# How loose is a Schwarz bound at a distance?

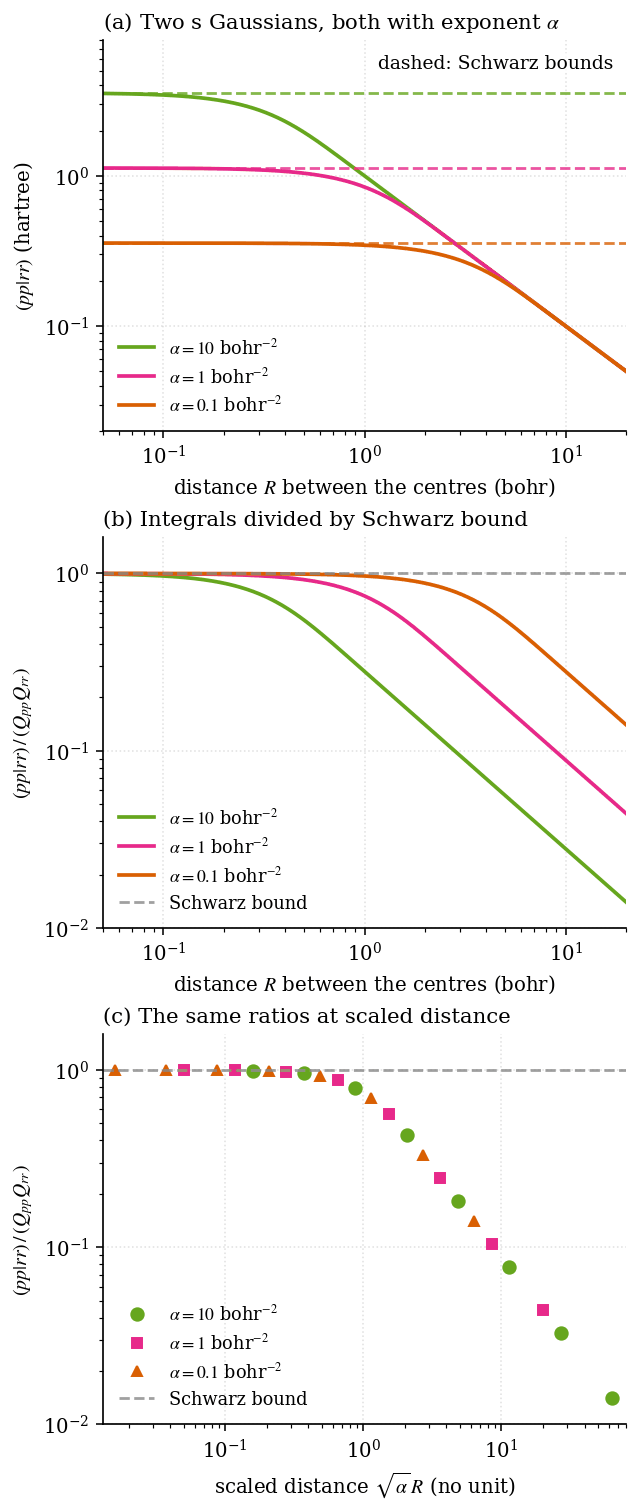

**Given.** Two normalized s Gaussians, $\chi_p$ and $\chi_r$, share the exponent $\alpha$ and have centres a distance $R$ apart. The integral $(pp|rr)$ is the Coulomb repulsion between the charge clouds $\chi_p^2$ and $\chi_r^2$, evaluated from its exact formula. Its Schwarz bound is $Q_{pp}Q_{rr}$, with $Q_{pp}=\sqrt{(pp|pp)}$.

**Find.** For $\alpha=4$ bohr$^{-2}$, which is not plotted, at what distance is the bound twice the integral?

**Step 1: what the bound knows.** In (a), read the height of the merged curves at $R=10$ bohr and multiply it by $R$. The product is 1 in atomic units: separated clouds repel like unit point charges, whatever their width. The dashed lines stay level because each $Q$ contains only one cloud's self-repulsion. They know the width, but not the distance.

**Step 2: what width does to the ratio.** At $R=10$ bohr in (b), measure the vertical gap between green and orange as a factor. The integrals are equal there, so this factor comes entirely from the bounds. It matches $\sqrt{10/0.1}$, so the bound grows as $\sqrt{\alpha}$. At equal distance, the more compact pair has the looser bound.

**Step 3: one curve for all widths.** A Gaussian's width scales as $1/\sqrt{\alpha}$, so $\sqrt{\alpha}\,R$ measures distance in units of cloud size. In (c), the three sets of markers fall on one curve, which therefore also serves $\alpha=4$ bohr$^{-2}$. Follow it down to a ratio of 0.5, between a magenta square and a green circle: $\sqrt{\alpha}\,R\approx1.8$. Hence

$$R\approx\frac{1.8}{\sqrt{4}}=0.9\ \text{bohr}.$$

**Check.** Doubling the magenta bound in (a), about 1.1 hartree, gives the bound for $\alpha=4$ bohr$^{-2}$. Half of that is again about 1.1 hartree, and the point-charge value is $1/0.9\approx1.1$ hartree. The clouds already repel almost like points when the bound is only a factor of two too large.